Overetch for a conformal film on a sloped step

Model and scaling

An isolated step of height s rises from a flat floor at angle a to the horizontal, with 0 < a ≤ π/2. A conformal film fills all points within distance h of the solid. Etching lowers each vertical column of film at the same rate R, whatever the local slope, with no lateral attack or redeposition. Angles in formulas are in radians.

Flat areas clear at t₀ = h/R. Write the time to clear everything as (1 + f)t₀, which defines the overetch fraction f. Only R contains time, so the dimensionless f cannot depend on it: f is a function of a and σ = s/h.

The thickest column

The film surface leaves the upper flat in an arc of radius h centred on the top corner. If σ > 1 − cos a, a plane parallel to the wall joins this arc to the floor film; otherwise the arc meets the floor film directly. This surface never descends toward the step and is nowhere steeper than the wall. Vertical thickness therefore cannot fall on approaching the foot across the floor, nor grow up the wall. Its maximum, (1 + f)h, lies at the foot.

When the plane is present, it meets the arc at horizontal position s cot a − h sin a, measured from the foot toward the step. The plane covers the foot if this is non-negative, that is, if σ ≥ σc = sin a tan a. The column height is then h sec a. For σ < σc, with or without a plane, the arc covers the foot and gives s + √(h² − s² cot²a). Hence

Tall step, σ ≥ σc: f = sec a − 1.

Short step, σ < σc: f = σ + √(1 − σ² cot²a) − 1.

A vertical wall gives f = σ: the extra etch depth fh equals s however thin the film.

Limits in height

For small σ, expanding the root gives f ≈ σ − (σ² cot²a)/2, so slope first enters at second order.

At σc the branches meet with ∂f/∂σ = 0. Just below it,

f ≈ sec a − 1 − (σc − σ)²/(2 sin²a cos a).

Above σc, added height costs no further overetch.

Limits in angle

At fixed σ, solving sin a tan a = σ gives the crossover angle ac:

cos ac = [√(σ² + 4) − σ]/2.

For small σ, ac ≈ √σ (1 − σ/12). For large σ, π/2 − ac ≈ 1/σ − 5/(6σ³).

Gentle slopes, below ac, follow the tall branch, and for small a, f ≈ a²/2 + 5a⁴/24. Steep walls follow the short branch, and for small taper δ = π/2 − a, f ≈ σ − σ²δ²/2.

Since sec ac − cos ac = σ, the crossover has f = σ − (1 − cos ac). Tapering from vertical to ac thus saves less than one film thickness of etching.

Nitride liner over a gate edge

Take a silicon nitride liner with h = 10 nm on a gate with s = 50 nm. Assume R = 0.5 nm/s and a selectivity S = 10, the ratio of liner to underlayer etch rates; times and losses below belong to this model. Then σ = 5, t₀ = 20 s and ac = 78.9°. Flat underlayer is exposed for a time ft₀ and loses fh/S.

| Angle (°) | Branch | f | Total time (s) | Loss (nm) |
|---|---|---|---|---|
| 90 | short | 5 | 120 | 5 |
| 85 | short | 4.90 | 118 | 4.90 |
| 75 | tall | 2.86 | 77.3 | 2.86 |
| 60 | tall | 1 | 40 | 1 |

A loss budget d = 2 nm permits f ≤ Sd/h = 2. Because f increases with a, the wall angle must not exceed arccos[1/(1 + Sd/h)] = 70.5°, which lies below ac, as the tall branch requires.

The overetch f rises with wall angle along one common curve, sec a − 1, until each step height reaches its own crossover and levels off toward f = σ, as plotted for the liner's σ = 5 and for lower steps with σ = 3 and 1. For the liner, tapering from vertical to ac = 78.9° lowers f only from 5 to 4.19, whereas further taper to 70.5° brings it down to the budget line at f = 2.

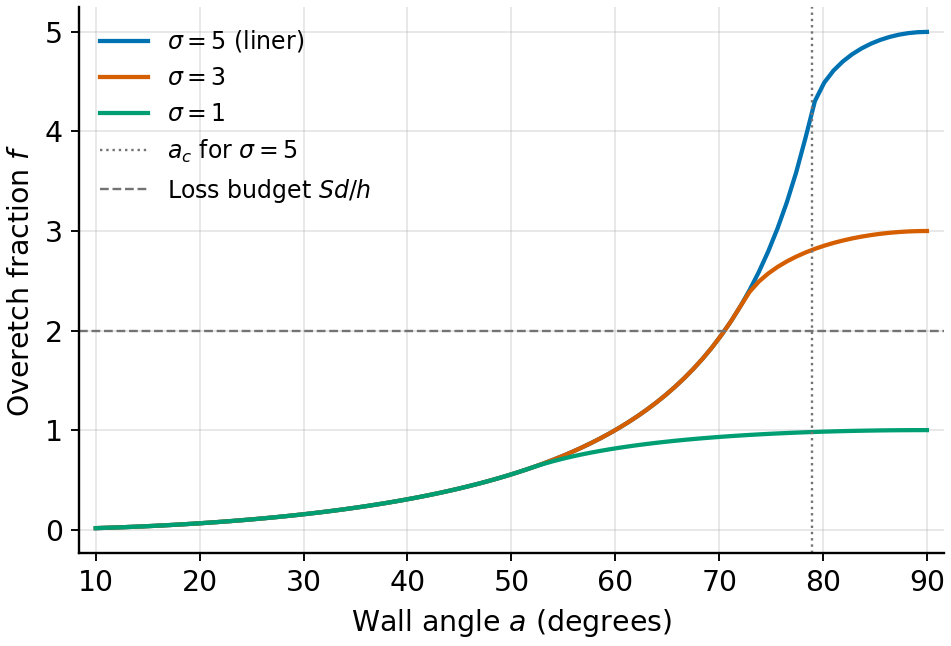

